\section*{Noise margin under inverter offsets: limits and scaling}

\textbf{Convention.} I write the cross-coupled inverters, access transistors off, as $y=f_1(x-d_1)$ and $x=f_2(y-d_2)$; positive $d_i$ moves a curve to higher input. In the upper-left lobe the largest square, of side $s$, has its lower-left corner $(x,y)$ on curve 2 and its upper-right corner on curve 1. Both tangents there have slope $dy/dx=-m$. To first order
\begin{equation}
\delta y=-m\,\delta x+d_2,\qquad \delta y+\delta s=-m(\delta x+\delta s-d_1).
\end{equation}
Subtracting removes the corner's motion:
\begin{equation}
\delta s=\frac{m d_1-d_2}{1+m}.
\end{equation}

\textbf{Slope limits.}
\begin{equation}
\delta s\simeq\begin{cases}-d_2+m(d_1+d_2), & m\ll1\\ d_1-(d_1+d_2)/m, & m\gg1\end{cases}
\end{equation}
The two weights cross at $m=1$.

\textbf{Balanced cell.} Let the inverters be identical and point-symmetric about $V/2$. From the centre I use $r=(x+y)/2$ and $t=(x-y)/2$. The curves become $r=\pm R(t)$ with $R$ odd, and
\begin{equation}
s=\frac{d_1-d_2}{2}+\max_t\left[R\!\left(t-\tfrac{d_1}{2}\right)+R\!\left(t+\tfrac{d_2}{2}\right)\right].
\end{equation}
Without offsets $R'=0$ at the maximum, so $m=1$. The other lobe has the opposite first term and the same maximum. With $\kappa=-R''>0$ there, the smaller square gives
\begin{equation}
M\simeq M_0-\frac{|d_1-d_2|}{2}-\frac{\kappa(d_1+d_2)^2}{16}.
\end{equation}

\textbf{Subthreshold model.} I take nFET current $I_0e^{x/nV_T}(1-e^{-y/V_T})$, its pFET mirror image, and $V_T=k_BT/e$. Equating currents cancels $I_0$, so $M/V_T$ depends on $v=V/V_T$, $n$ and $d_i/V_T$ alone. With $y=V/2+V_Tw$ and $x=V/2+V_T\xi$,
\begin{equation}
\xi(w)=\frac n2\ln\frac{1-e^{w-v/2}}{1-e^{-w-v/2}}.
\end{equation}
Setting $\xi'(w_0)=-1$ yields
\begin{equation}
\begin{gathered}
\cosh w_0=\frac{e^v+1+n}{(n+2)e^{v/2}},\qquad \frac{M_0}{V_T}=w_0+\xi(w_0),\\
\kappa V_T=-\frac{\xi''(w_0)}2=\frac{(n+2)^2\sinh w_0}{4n\sinh(v/2)}.
\end{gathered}
\end{equation}

\textbf{Supply limits.} A lobe needs $v>v_{\min}=2\ln(1+n)$. For small $\eta=v-v_{\min}$, $w_0^2\simeq n\eta/(n+2)$ and $1+\xi'\simeq\frac{(n+1)(n+2)}{2n^2}(w_0^2-w^2)$. Integrating from 0 to $w_0$,
\begin{equation}
\frac{M_0}{V_T}\simeq\frac{n+1}{3\sqrt{n(n+2)}}\,\eta^{3/2}.
\end{equation}
For $e^{v/2}\gg1+n$, $e^{w_0}\simeq2e^{v/2}/(n+2)$, hence
\begin{equation}
\frac{M_0}{V_T}\simeq\frac v2-L,\qquad L=\ln\frac{n+2}2+\frac n2\ln\frac{n+2}n.
\end{equation}
These two terms are equal at $V_\times=2LV_T$.

The passage from the $\eta^{3/2}$ onset to the linear high-supply limit is plotted as $M_0$ against $V$, without offsets and with assumed $T=$ 300 K and $n=$ 1.5. The full margin starts along the power law, then falls below it and approaches the straight line from above. At $V_\times$ the straight line passes through zero, while the full margin is still positive.

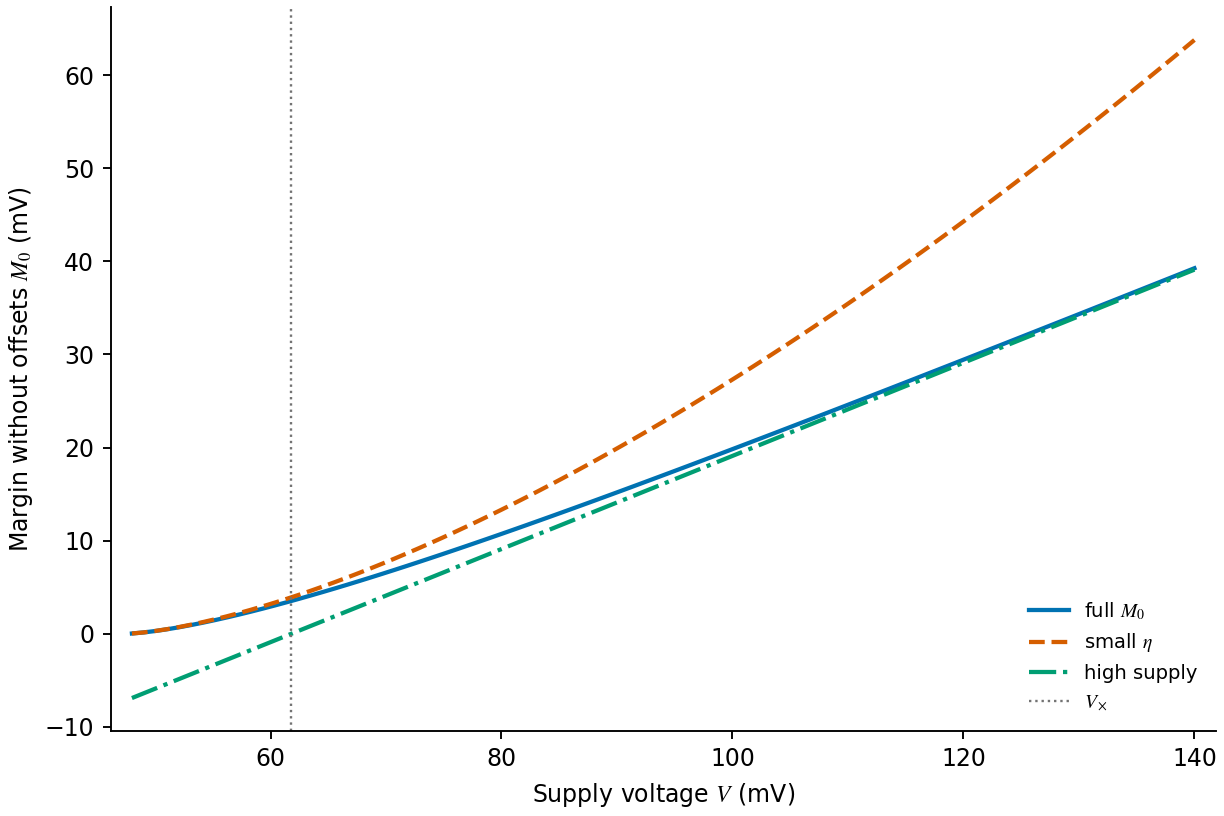

\textbf{Ideality limits.} In this high-supply regime $L\simeq\ln(n/2)+1+1/n$ for $n\gg2$, and formally $L\simeq(n/2)[1+\ln(2/n)]$ for $n\ll2$. The expansion parameters $2/n$ and $n/2$ meet at $n=2$.

\textbf{Numbers.} I set $V=$ 0.3 V, $d_1=$ 15 mV, $d_2=$ 0 mV, with assumed $T=$ 300 K and $n=$ 1.5.

\begin{center}
\begin{tabular}{lr}
Quantity & Model value (mV)\\ \hline
$V_Tv_{\min}$ & 47.4\\
$V_\times$ & 61.8\\
$M_0$ & 119.10\\
First-order loss & 7.50\\
Quadratic loss & 0.63\\
$M$, both losses & 110.97\\
$M$, numerical tangency solution & 110.97
\end{tabular}
\end{center}

For $d_2=0$ the linear and quadratic losses are equal at $|d_1|=8/\kappa=$ 177 mV. Their sum there exceeds $M_0$, so the two-term margin vanishes before this crossover.